# Parallel edge and top injection in one contact

A metal contact to a two-dimensional semiconductor can collect current along two paths: at its channel-side front, and through its top face over the length behind the front. With $R_c$ the resistance of one contact of width $W$,

$$\frac{1}{R_cW}=G_e+\frac{\tanh(L_c/L_T)}{\sqrt{\rho_cR_s}},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}} .$$

Edge injection carries more than half of the current at every finite contact length if and only if $G_e\ge 1/\sqrt{\rho_cR_s}$. Both statements are derived below for a model MoS2 sheet in the 2H phase with a metallic 1T strip at the contact front.

## Geometry and premises

Coming from the channel, the current first meets the 1T strip, of length $s$ along the current direction. Behind it lies 2H sheet of length $L_c$. The metal covers both. The coordinate $x$ starts at the rear side of the strip and ends at $x=L_c$, so the total covered length is $s+L_c$.

| Symbol | Meaning | Unit |
|---|---|---|
| $V(x)$ | potential of the sheet relative to the metal | V |
| $I(x)$ | current in the sheet toward $+x$ | A |
| $R_s$ | sheet resistance of the 2H sheet under the metal | Ω (per square) |
| $\rho_c$ | specific resistance of the metal/2H interface | Ω m² |
| $\rho_1$ | specific resistance of the metal/1T interface | Ω m² |
| $G_e$ | edge conductance per width | S/m |

Here "potential" means the electrochemical potential of the carriers expressed as a voltage, so that its gradient drives the whole current. The premises are:

1. The state is steady and uniform across the width, and the metal is an equipotential with $V=0$.
2. The 2H sheet obeys Ohm's law with uniform $R_s$.
3. The interfaces are linear: the current density into the metal is $V/\rho_c$ from the 2H sheet and $V/\rho_1$ from the strip.
4. No current leaves the sheet at its far end: $I(L_c)=0$.
5. The strip has no sheet resistance, and its boundaries with the 2H sheet on either side drop no voltage. The strip therefore has one potential $V_0$, and $V(0)=V_0$.

The channel delivers the current $I_0$ to the strip. The contact resistance is defined as $R_c=V_0/I_0$.

Premise 5 is what makes the two paths parallel. The strip is at the potential of the adjoining sheet, not at that of the metal, so it can pass current both up into the metal and onward into the 2H sheet behind it.

## Step 1: equation for the covered sheet

Ohm's law in the 2H sheet reads

$$I(x)=-\frac{W}{R_s}\frac{dV}{dx}. \tag{1}$$

Between $x$ and $x+dx$ the sheet loses the current $W\,dx\,V/\rho_c$ to the metal. Charge conservation gives

$$\frac{dI}{dx}=-\frac{W}{\rho_c}V. \tag{2}$$

Differentiating (1) and inserting (2),

$$\frac{d^2V}{dx^2}=-\frac{R_s}{W}\frac{dI}{dx}=\frac{R_s}{\rho_c}V=\frac{V}{L_T^2}. \tag{3}$$

The transfer length $L_T$ is thus set by the 2H sheet and its interface. The strip does not enter it.

## Step 2: potential under the metal

The general solution of (3), written from the far end, is

$$V(x)=A\cosh\frac{L_c-x}{L_T}+B\sinh\frac{L_c-x}{L_T}.$$

Its derivative at $x=L_c$ is $-B/L_T$. By (1) and premise 4 this derivative vanishes, so $B=0$. The condition $V(0)=V_0$ then fixes $A=V_0/\cosh(L_c/L_T)$, and

$$V(x)=V_0\,\frac{\cosh[(L_c-x)/L_T]}{\cosh(L_c/L_T)}. \tag{4}$$

## Step 3: top-injection branch

The current that enters the 2H sheet behind the strip follows from (1) and (4):

$$I_t=I(0)=\frac{W}{R_sL_T}\,V_0\tanh\frac{L_c}{L_T}.$$

Since $R_sL_T=R_s\sqrt{\rho_c/R_s}=\sqrt{\rho_cR_s}$, the branch has the conductance per width

$$G_t=\frac{I_t}{WV_0}=G_\infty\tanh\frac{L_c}{L_T},\qquad G_\infty=\frac{1}{\sqrt{\rho_cR_s}}. \tag{5}$$

The current through the interface gives the same result:

$$\frac{W}{\rho_c}\int_0^{L_c}V\,dx=\frac{WL_T}{\rho_c}V_0\tanh\frac{L_c}{L_T},\qquad \frac{L_T}{\rho_c}=\frac{1}{\sqrt{\rho_cR_s}}.$$

All current that passes the strip therefore reaches the metal through the top face of the 2H sheet.

## Step 4: edge branch and sum

The strip has area $Ws$ and potential $V_0$. By premise 3 it sends the current

$$I_e=\frac{Ws}{\rho_1}V_0=G_eWV_0,\qquad G_e=\frac{s}{\rho_1}, \tag{6}$$

into the metal. Charge conservation at the strip requires $I_0=I_e+I_t$. Division by $WV_0$ gives

$$\boxed{\frac{1}{R_cW}=G_e+\frac{\tanh(L_c/L_T)}{\sqrt{\rho_cR_s}}} \tag{7}$$

The strip enters (7) through $G_e$ alone. The same equation therefore holds for a metal that touches the front of the sheet directly, with $G_e$ the conductance per width of that line contact.

## Step 5: which path dominates

Both branches have the same voltage $V_0$, so the current divides in proportion to conductance. The edge share is

$$f_e=\frac{I_e}{I_0}=\frac{G_e}{G_e+G_\infty\tanh(L_c/L_T)}. \tag{8}$$

Edge injection dominates, $f_e>1/2$, exactly when $G_e>G_\infty\tanh(L_c/L_T)$. The hyperbolic tangent rises strictly from 0 at $L_c=0$ toward 1, which it does not reach at finite $L_c$. Two cases follow.

- **$G_e\ge G_\infty$.** The inequality holds at every finite $L_c$, so the edge dominates throughout.
- **$0<G_e<G_\infty$.** The shares are equal at the crossover length

$$L_x=L_T\,\operatorname{artanh}\frac{G_e}{G_\infty}. \tag{9}$$

The edge dominates for $L_c<L_x$ and the top face for $L_c>L_x$.

For the strip, (6) turns the condition $G_e\ge G_\infty$ into a minimum strip length:

$$s\ge s_*=\frac{\rho_1}{\sqrt{\rho_cR_s}}. \tag{10}$$

Equation (7) also bounds the cost of shortening the contact. As $L_c$ falls from infinity to zero, $R_cW$ rises from $1/(G_e+G_\infty)$ to $1/G_e$, that is, by the factor $1+G_\infty/G_e$. When $G_e\ge G_\infty$, this factor is at most 2. With $G_e=0$, in contrast, $R_cW$ diverges as $L_c\to0$.

## Step 6: a strip with finite sheet resistance

Let the strip now have sheet resistance $R_1$, and let $y$ run from its channel side ($y=0$) to its rear side ($y=s$). Steps 1 and 2 apply with

$$\lambda=\sqrt{\rho_1/R_1},\qquad g=\frac{1}{\sqrt{\rho_1R_1}},\qquad \frac{1}{R_1}=g\lambda .$$

The potential and current in the strip are

$$V=a\cosh\frac{s-y}{\lambda}+b\sinh\frac{s-y}{\lambda},\qquad
I=Wg\left(a\sinh\frac{s-y}{\lambda}+b\cosh\frac{s-y}{\lambda}\right).$$

At $y=s$ the strip feeds the 2H sheet behind it, so $I=WG_tV$. This means $gb=G_ta$. Taking $I/(WV)$ at $y=0$ and dividing numerator and denominator by $a\cosh(s/\lambda)$ gives the conductance per width seen from the channel:

$$G_{\rm in}=\frac{g\tanh(s/\lambda)+G_t}{1+(G_t/g)\tanh(s/\lambda)}. \tag{11}$$

For $R_1\to0$ at fixed $s$ and $\rho_1$, $s/\lambda\to0$ and $g\to\infty$, while $g\,s/\lambda=s/\rho_1$ stays fixed. The numerator tends to $s/\rho_1+G_t$ and the denominator to 1. Equation (7) is thus the limit of (11) for a strip without sheet resistance.

A resistance at the boundary between channel and strip can be added as well. If it is $r_b/W$, it carries the full current $I_0$ and adds $r_b$ to $R_cW$. It leaves the shares in (8) unchanged, because it lies ahead of the point where the current divides.

## Numerical illustration

The model contact has these assumed parameters: $R_s=$ 20000 Ω, $\rho_c=$ 2 × 10⁻⁶ Ω cm² and $\rho_1=$ 2 × 10⁻⁷ Ω cm². The strip length is $s=$ 20 nm. The results belong to this model.

The 2H part has

$$L_T=100\ \text{nm},\qquad G_\infty=500\ \text{S/m}.$$

The strip contributes $G_e=$ 1000 S/m, which exceeds $G_\infty$. Equivalently, $s$ exceeds the minimum length $s_*=$ 10 nm from (10). Edge injection therefore dominates at every $L_c$.

The table gives the result of (7) and (8). The last column is for a contact of the same total length $s+L_c$ that is 2H throughout. Its resistance follows from (7) with $G_e=0$ and $L_c$ replaced by $s+L_c$.

| $L_c$ (nm) | $R_cW$ with strip (Ω µm) | Edge share $f_e$ (%) | $R_cW$ all 2H (Ω µm) |
|---|---|---|---|
| 20 | 910 | 91.0 | 5260 |
| 100 | 724 | 72.4 | 2400 |
| 400 | 667 | 66.7 | 2000 |

For $L_c\to\infty$ the edge share tends to 66.7 %, still above one half.

If the strip is shortened to 5 nm, $G_e$ drops to 250 S/m, below $G_\infty$. By (9) the crossover then lies at $L_x=$ 54.9 nm: the edge dominates in shorter contacts and the top face in longer ones.

The edge share $f_e$ from (8) is plotted against $L_c$ for three strip lengths, with $R_s=$ 20000 Ω, $\rho_c=$ 2 × 10⁻⁶ Ω cm² and $\rho_1=$ 2 × 10⁻⁷ Ω cm² held fixed. For $s=$ 20 nm it stays well above one half, and for $s=s_*$ it approaches one half from above. For $s=$ 5 nm it falls through one half at $L_x$.

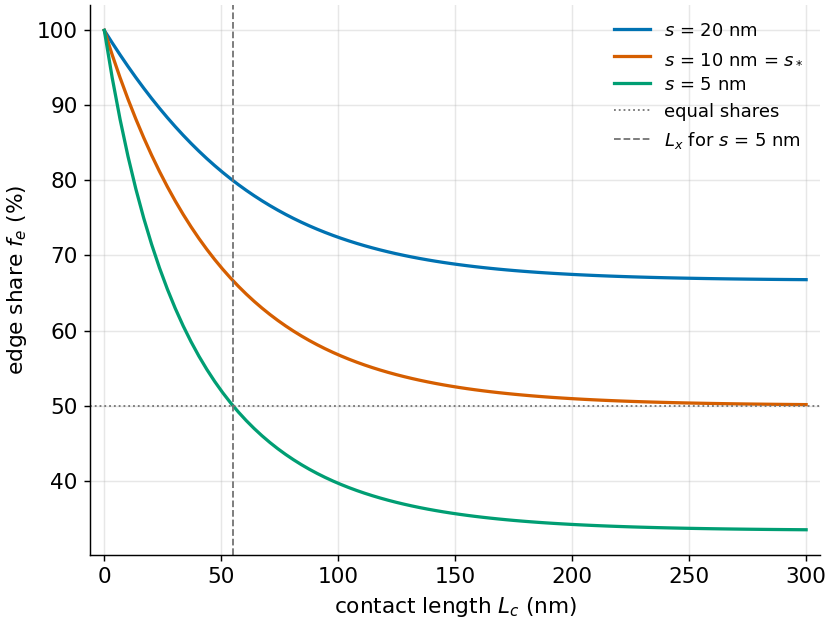

The effect of strip resistance follows from (11). With an assumed $R_1=$ 500 Ω, the strip of 20 nm and $L_c=$ 100 nm, the total conductance is 0.62 % below the value from (7).